# Racetrack width in an arched magnetic field and its inversion

A secondary electron that leaves a magnetron cathode under the apex of a magnetic arch and crosses the sheath is confined to within one gyroradius of the surface. The field line whose apex lies at that height meets the cathode at two points. In the model below their separation is the width of the racetrack, the ring that the ions erode, and widths read at several voltages determine the curvature of the arch.

## Model and conventions

Units are SI, $e>0$ is the elementary charge and $m$ the electron mass. The target surface is the plane $z=0$, with the plasma at $z>0$. The coordinate $x$ runs across the ring from its centre line, and $y$ runs along it. The results hold under five premises.

**Geometry.** The ring is treated as straight, so that neither the magnetic field nor the potential depends on $y$.

**Magnetic field.** The field is prescribed, static and independent of the discharge voltage. For $|x|<R_c$ it derives from a flux function $\psi$:

$$\mathbf B=\left(\frac{\partial\psi}{\partial z},\,0,\,-\frac{\partial\psi}{\partial x}\right),\qquad \psi=B\left[z+R_c-\sqrt{R_c^2-x^2}\right].\tag{1}$$

Its lines are circular arches of common radius $R_c$, and the scalar $B$ is the field strength at their apexes.

**Potential.** The potential is constant in time during a voltage pulse. It rises by $V$ across a sheath whose thickness is set to zero, and it is uniform above the sheath.

**Electrons.** Secondary electrons start at rest on the centre line $x=z=0$ and move nonrelativistically and without collisions.

**Ring.** Ionisation is assumed to fill the region that conservation of energy and of canonical momentum along $y$ leaves open to these electrons. The ions are assumed to fall straight onto the target, so that the racetrack is the projection of this region on $z=0$.

The errors of the data have zero mean and are mutually independent. Each width has the standard error $\sigma_w$. The field reading has the relative standard error $s_B$, and all voltages share one calibration factor with the relative standard error $s_V$. Errors are carried to first order, with the weights of a fit held fixed.

## Results

### 1. The width

Define the gyroradius and its ratio to the radius of the arch by

$$r=\frac1B\sqrt{2\frac{mV}{e}},\qquad \eta=\frac{r}{R_c}.\tag{2}$$

For $\eta<1$ the racetrack has the width

$$w=2\sqrt{2R_cr-r^2}.\tag{3}$$

This equals $w_s(1-\eta/2)^{1/2}$, where the limiting form for $\eta\ll1$ is

$$w_s=2\sqrt{2R_cr}=2\left(\frac{2R_c}{B}\right)^{1/2}\left(2\frac{mV}{e}\right)^{1/4}.\tag{4}$$

Thus $w_s$ scales as $V^{1/4}B^{-1/2}$. At finite $\eta$ the local exponents are

$$\frac{\partial\ln w}{\partial\ln V}=\frac{1-\eta}{2(2-\eta)},\qquad \frac{\partial\ln w}{\partial\ln B}=-\frac{1-\eta}{2-\eta}.\tag{5}$$

### 2. Inversion of one reading

A width $w>2r$ at known $V$ and $B$ determines the radius

$$R_c=\frac{w^2}{8r}+\frac r2.\tag{6}$$

Errors in the three readings change it by

$$\frac{\delta R_c}{R_c}=(2-\eta)\frac{\delta w}{w}+(1-\eta)\left(\frac{\delta B}{B}-\frac{1}{2}\frac{\delta V}{V}\right).\tag{7}$$

### 3. Several widths at a known field

Let widths $w_i$ be read at $n$ voltages $V_i$, and let $r_i$ and $R_i$ follow from (2) and (6). The weighted mean of the $R_i$ that is least affected by the width errors is

$$\hat R=\sum_i p_iR_i,\qquad p_i=\frac{\sigma_i^{-2}}{\sum_j\sigma_j^{-2}},\qquad \sigma_i=\frac{w_i\sigma_w}{4r_i}.\tag{8}$$

With $\bar r=\sum_ip_ir_i$ its variance is

$$\sigma_R^2=\frac{1}{\sum_i\sigma_i^{-2}}+(\hat R-\bar r)^2\left(s_B^2+\frac{s_V^2}{4}\right).\tag{9}$$

Under the width errors alone, the misfit $\chi_R^2=\sum_i(R_i-\hat R)^2/\sigma_i^2$ has the expectation $n-1$.

### 4. Several widths at an unknown field

Choose a reference voltage $V_0$, at which (2) gives $r_0$ and $\eta_0$, and put $u_i=(V_i/V_0)^{1/2}$. The model then predicts a straight line:

$$Y_i\equiv\frac{w_i^2}{4u_i}=P-Qu_i,\qquad P=2R_cr_0,\qquad Q=r_0^2.\tag{10}$$

Take the weights $g_i=[2u_i/(w_i\sigma_w)]^2$, with sum $G$. Let $\bar u$ and $\bar Y$ be the means formed with these weights, and let $S=\sum_ig_i(u_i-\bar u)^2$. For two or more distinct voltages the least-squares estimates are

$$\hat Q=-\frac1S\sum_ig_i(u_i-\bar u)Y_i,\qquad \hat P=\bar Y+\hat Q\bar u.\tag{11}$$

With $K=\left(2\frac{mV_0}{e}\right)^{1/2}$ and $Q>0$, the parameters follow as

$$B=\frac{K}{\sqrt Q},\qquad R_c=\frac{P}{2\sqrt Q},\qquad \frac{R_c}{B}=\frac{1}{2}\frac{P}{K}.\tag{12}$$

The variances of the two coefficients are

$$\sigma_Q^2=\frac1S,\qquad \sigma_P^2=\frac1G+\frac{\bar u^2}{S}.\tag{13}$$

The ratio $R_c/B$ has the relative standard error $[(\sigma_P/P)^2+s_V^2/4]^{1/2}$. For $\sigma_Q\ll Q$ the radius itself has the relative standard error

$$s_R=\frac1P\left[\frac1G+\frac{(1-\eta_0\bar u)^2}{\eta_0^2\,S}\right]^{1/2}.\tag{14}$$

The factor $1/\eta_0$ that multiplies the slope error in (14) makes the separation of $R_c$ from $B$ ill-conditioned at small $\eta_0$. The error of the ratio has no such factor.

### 5. Dependence on the shape of the arch

The circular field (1) has a nonzero curl. A curl-free arch with the field $B$ at the origin and the radius of curvature $R_c$ at every apex is given by

$$\tilde\psi=BR_c\left[1-\exp(-z/R_c)\cos(x/R_c)\right].\tag{15}$$

With the other premises unchanged and $\eta<1$, its racetrack width obeys

$$\tilde w=2R_c\arccos(1-\eta),\qquad \frac{\tilde w^2}{4}=2R_cr+\frac{r^2}{3}+O(r^2\eta).\tag{16}$$

To this order the line (10) keeps its intercept $P=2R_cr_0$, but $Q$ becomes $-r_0^2/3$. The radius inferred from one width at a known field is smaller than (6) by $2r/3+O(r\eta)$.

## An inverse problem

### Data

Chromium targets are eroded by high-power impulse magnetron sputtering (HiPIMS) on one magnet assembly, each at a different pulse voltage. The following readings are made for the exercise and rounded as data are.

| $i$ | Pulse voltage $V_i$ (V) | Racetrack width $w_i$ (mm) |
|---|---|---|
| 1 | 400 | 16.3 |
| 2 | 600 | 17.8 |
| 3 | 800 | 19.1 |
| 4 | 1000 | 20.2 |
| 5 | 1200 | 21.2 |

Each width has a standard error of 0.1 mm, rounding included, and the voltage scale has one of 1 %. A probe on the centre line reads $B$ = 50 mT with a standard error of 1 mT. The reference voltage is the working point, $V_0$ = 800 V.

The tasks are to find (a) the radius of the arch and its error from all the data, (b) what the widths determine without the probe, and (c) how far the radius depends on the shape adopted for the arch. No property of chromium enters (2) or (3), and the inferred radius is a parameter of the model field.

### (a) The radius from all the data

Equations (2), (6) and (8) give one radius for each reading. Every width exceeds $2r_i$, as (6) requires.

| $i$ | $r_i$ (mm) | $R_i$ (mm) | $\sigma_i$ (mm) | $p_i$ |
|---|---|---|---|---|
| 1 | 1.349 | 25.30 | 0.30 | 0.141 |
| 2 | 1.652 | 24.80 | 0.27 | 0.177 |
| 3 | 1.908 | 24.86 | 0.25 | 0.205 |
| 4 | 2.133 | 24.98 | 0.24 | 0.229 |
| 5 | 2.336 | 25.21 | 0.23 | 0.249 |

The weighted mean and its standard error (9) are

**$\hat R$ = (25.0 ± 0.5) mm.**

The misfit is $\chi_R^2$ = 2.7, below its expectation of 4, so a single radius accounts for the five widths within their stated errors.

With $\bar r$ = 1.94 mm, the contributions that add in quadrature in (9) are 0.11 mm from the widths, 0.12 mm from the voltage scale and 0.46 mm from the probe. The probe contributes most. Repeating the width readings reduces the first contribution and leaves the other two, which set a floor of 0.48 mm.

At the working point the inferred arch has $r_0$ = 1.91 mm and $\eta_0$ = 0.0762. The fitted width (3) is 19.2 mm, and the limiting form (4) gives 19.5 mm. The local exponents (5) are 0.240 for the voltage and −0.480 for the field. Inverting (4) in place of (3) would drop the term $r/2$ from (6) and lower $\hat R$ by $\bar r/2$ = 0.97 mm, which is more than $\sigma_R$.

How closely does one radius reproduce the five widths, and does the finite gyroradius matter? The plot shows the readings against the pulse voltage, together with the full width (3) and its limiting form (4), both for $R_c=\hat R$ = 25.0 mm and $B$ = 50 mT. The full width follows the readings to about their standard error of 0.1 mm, while the limiting form lies above it by a gap that grows with the voltage and is 0.38 mm at the working point.

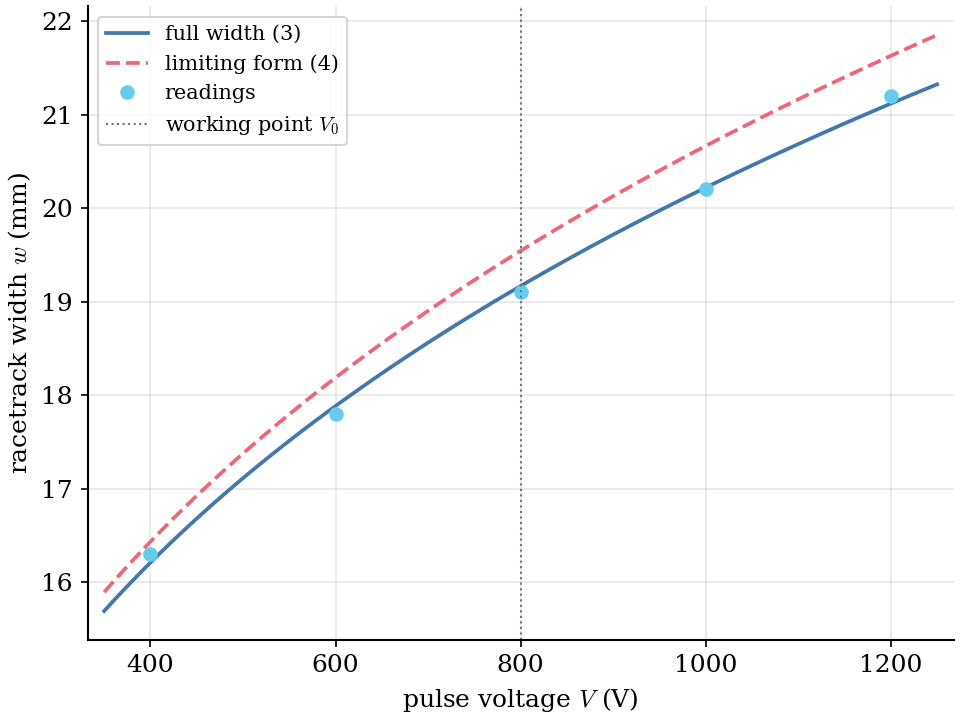

### (b) The widths without the probe

The variables of the straight line (10) take the following values, where $g_i^{-1/2}$ is the standard error of $Y_i$.

| $i$ | $u_i$ | $Y_i$ (mm²) | $g_i^{-1/2}$ (mm²) |
|---|---|---|---|
| 1 | 0.707 | 93.94 | 1.15 |
| 2 | 0.866 | 91.46 | 1.03 |
| 3 | 1.000 | 91.20 | 0.95 |
| 4 | 1.118 | 91.24 | 0.90 |
| 5 | 1.225 | 91.74 | 0.87 |

The weighted means are $\bar u$ = 1.018 and $\bar Y$ = 91.78 mm². Equations (11) and (13) give $\hat P$ = (95.0 ± 2.5) mm² and $\hat Q$ = (3.2 ± 2.5) mm². By (12),

**$R_c/B$ = (0.498 ± 0.014) mm/mT.**

This agrees within one standard error with the value 0.501 mm/mT from part (a).

The separate best values are $R_c$ = 26.6 mm and $B$ = 53 mT. Since $\sigma_Q/\hat Q$ = 0.77, the condition of (14) is not met, and the error has to be carried through (12) without linearising. Moving $Q$ by one standard error either way, with $P=\bar Y+Q\bar u$ refitted, takes $R_c$ from 21 to 54 mm and $B$ from 40 to 112 mT.

As $Q\to0$ both parameters grow without bound, while the misfit of the line, equation (17) below, rises by no more than $S\hat Q^2$ = 1.7. A departure of two standard errors corresponds to a rise of 4. At that level the widths therefore set no upper limit on $R_c$ or on $B$.

Equation (14) gives the precision that would make the probe unnecessary. With the values of $P$ and $\eta_0$ from part (a) and the present weights, its right side is 31 %, and it is proportional to $\sigma_w$. To match the 2.0 % of part (a), the five widths would have to be read to 6.3 µm.

### (c) The shape of the arch

For the reading at the working point, the circular arch gives $R_3$ = 24.86 mm. Solving the first equation of (16) numerically for the same reading gives 23.58 mm. The difference, 1.28 mm, is close to the leading term $2r_0/3$ = 1.27 mm and exceeds $2\sigma_R$. The error quoted in part (a) is therefore conditional on the circular shape.

With the probe reading, the circular arch predicts $Q$ = 3.6 mm² and the curl-free arch predicts $Q$ = -1.2 mm². Both lie within two standard errors of $\hat Q$, so the fitted slope excludes neither shape at that level.

The intercept has the same meaning for both shapes to the order of (16). Multiplying the ratio from part (b) by the probe reading, and adding $s_B$ in quadrature to its relative error, gives $R_c$ = (24.9 ± 0.8) mm. This estimate applies to either arch, and its error is larger than that of part (a).

## Proofs

### Proof of result 1

The form of (1) gives $\nabla\cdot\mathbf B=0$ and $\mathbf B\cdot\nabla\psi=0$, so the field lines are the level curves of $\psi$. The curve $\psi=Bh$ is the upper half of the circle

$$x^2+(z-h+R_c)^2=R_c^2,$$

which has the radius $R_c$ and its apex at the height $h$. On the plane $x=0$ the field is $(B,0,0)$.

The electric field has no $y$ component. For the charge $-e$ the Lorentz force gives

$$m\frac{dv_y}{dt}=-e(v_zB_x-v_xB_z)=-e\left(v_z\frac{\partial\psi}{\partial z}+v_x\frac{\partial\psi}{\partial x}\right)=-e\frac{d\psi}{dt}.$$

The canonical momentum $mv_y+e\psi$ is thus conserved. It vanishes for an electron that starts at rest at the origin, where $\psi=0$. Above the sheath, conservation of energy fixes the speed at $v=\left(2\frac{eV}{m}\right)^{1/2}$. Since $\psi\ge0$ for $z\ge0$, a velocity that satisfies both laws exists where

$$\psi\le\frac{mv}{e}=Br.$$

The open region is the circular segment between the target and the field line with $h=r$.

The length $r$ is also the radius of the orbit. The electron leaves the sheath along $z$ and gyrates in the plane $x=0$ at the angular frequency $\omega=eB/m$. Its height is $z=(v/\omega)\sin\omega t$ for $0\le\omega t\le\pi$, and $v/\omega=r$, so it reaches the top of the segment.

For $r<R_c$ the segment is less than a half-disc, and its projection on the target is its chord. Putting $z=0$, $h=r$ and $x=w/2$ in the equation of the circle gives

$$\frac{w^2}{4}+(R_c-r)^2=R_c^2,$$

which is (3). Taking out the factor $2R_cr$ under the root and inserting (2) gives (4).

The differential of $w^2=8R_cr-4r^2$ is $2w\,dw=8r\,dR_c+8(R_c-r)\,dr$. Division by $8R_cr$, with $w^2=4R_cr(2-\eta)$, yields

$$(2-\eta)\,d\ln w=d\ln R_c+(1-\eta)\,d\ln r.$$

By (2), $d\ln r=\tfrac12\,d\ln V-d\ln B$. At fixed $R_c$ these two relations give (5).

### Proof of result 2

The relation $w^2=8R_cr-4r^2$ is linear in $R_c$ and has the single solution (6). The condition $R_c>r$ becomes $w^2/(8r)>r/2$, that is, $w>2r$. Solving the logarithmic differential above for $d\ln R_c$ gives (7).

### Proof of result 3

From (6), $\partial R_i/\partial w_i=w_i/(4r_i)$, so the width errors give the $R_i$ independent errors of standard deviation $\sigma_i$. A mean whose weights $p_i$ sum to 1 then has the variance $\sum_ip_i^2\sigma_i^2$. The Cauchy–Schwarz inequality gives

$$1=\Big(\sum_ip_i\Big)^2\le\Big(\sum_ip_i^2\sigma_i^2\Big)\Big(\sum_i\sigma_i^{-2}\Big),$$

with equality for $p_i\propto\sigma_i^{-2}$. This proves (8) and the first term of (9).

A calibration error multiplies every $r_i$ by the same factor and leaves the $p_i$ unchanged. At fixed width,

$$\frac{\partial R_i}{\partial\ln r_i}=-\frac{w_i^2}{8r_i}+\frac{r_i}{2}=-(R_i-r_i).$$

These shifts have a common cause, so they add linearly in the mean:

$$\delta\hat R=(\hat R-\bar r)\left(\frac{\delta B}{B}-\frac{1}{2}\frac{\delta V}{V}\right).$$

The two calibration errors are independent of each other and of the width errors. Their variances therefore add, which completes (9).

For the misfit, write it about the true radius:

$$\chi_R^2=\sum_i\frac{(R_i-R_c)^2}{\sigma_i^2}-(\hat R-R_c)^2\sum_i\sigma_i^{-2}.$$

Under the width errors alone the first sum has the expectation $n$, and the subtracted term has the expectation 1.

### Proof of result 4

At a fixed field $r_i=r_0u_i$, so (3) reads $w_i^2/4=2R_cr_0u_i-r_0^2u_i^2$. Division by $u_i$ gives (10). A width error changes $Y_i$ by $w_i\,\delta w_i/(2u_i)$, so $Y_i$ has the variance $1/g_i$.

Write the line as $(P-Q\bar u)-Q(u_i-\bar u)$. Because $\sum_ig_i(u_i-\bar u)=0$, the misfit separates into two squares:

$$\chi^2=\sum_ig_i(Y_i-P+Qu_i)^2=\chi^2_{\min}+G\,(P-Q\bar u-\bar Y)^2+S\,(Q-\hat Q)^2.\tag{17}$$

Its minimum lies at (11). At any fixed $Q$ the best intercept is $P=\bar Y+Q\bar u$, and the misfit then exceeds its minimum by $S(Q-\hat Q)^2$. The definitions of $P$ and $Q$, together with $Br_0=K$, give (12).

Both $\bar Y$ and $\hat Q$ are linear in the independent $Y_i$. Their variances are $\sum_ig_i/G^2=1/G$ and $\sum_ig_i(u_i-\bar u)^2/S^2=1/S$, and their covariance is $-\sum_ig_i(u_i-\bar u)/(GS)=0$. Applying this to $\hat P=\bar Y+\hat Q\bar u$ gives (13).

A common voltage factor cancels in the $u_i$, so it affects neither $P$, $Q$ nor $R_c$. It changes $K$ by the relative amount $\tfrac12\,\delta V/V$, which adds $s_V^2/4$ to the relative variance of $R_c/B$. For the radius,

$$\frac{\delta R_c}{R_c}=\frac{\delta P}{P}-\frac{\delta Q}{2Q}=\frac{\delta\bar Y}{P}-\left(\frac{1}{2Q}-\frac{\bar u}{P}\right)\delta Q.$$

Since $2Q=\eta_0P$, the bracket equals $(1-\eta_0\bar u)/(\eta_0P)$. Adding the variances of the two uncorrelated terms gives (14).

### Proof of result 5

For a field derived from a flux function as in (1), the curl points along $y$ and equals $\nabla^2\psi$. For the circular arch this is $BR_c^2(R_c^2-x^2)^{-3/2}$. For (15) the second derivatives in $x$ and $z$ cancel, and the field at the origin is $(B,0,0)$. The level curves of (15) over $|x|<\pi R_c/2$ are $z=h+R_c\ln\cos(x/R_c)$. At the apex they have zero slope and the second derivative $-1/R_c$, so their radius of curvature there is $R_c$.

The conservation laws in the proof of result 1 hold for any flux function, so the open region is the part of $\tilde\psi\le Br$ that is connected to the origin. It is widest at $z=0$, where its edge satisfies $\cos\theta=1-\eta$ with $\theta=\tilde w/(2R_c)$. This is the first equation of (16).

Inverting the series $\eta=\theta^2/2-\theta^4/24+O(\theta^6)$ gives $\theta^2=2\eta+\eta^2/3+O(\eta^3)$, and multiplication by $R_c^2$ gives the second equation. With $r=r_0u$ it becomes $Y=2R_cr_0+r_0^2u/3$ to this order, so $P$ is unchanged and $Q=-r_0^2/3$.

Finally, let one width at a known $r$ be described by the circular arch with the radius $R_c$ and by the curl-free arch with the radius $\tilde R_c$. Then $2R_cr-r^2=2\tilde R_cr+r^2/3+O(r^2\eta)$, and hence $R_c-\tilde R_c=2r/3+O(r\eta)$.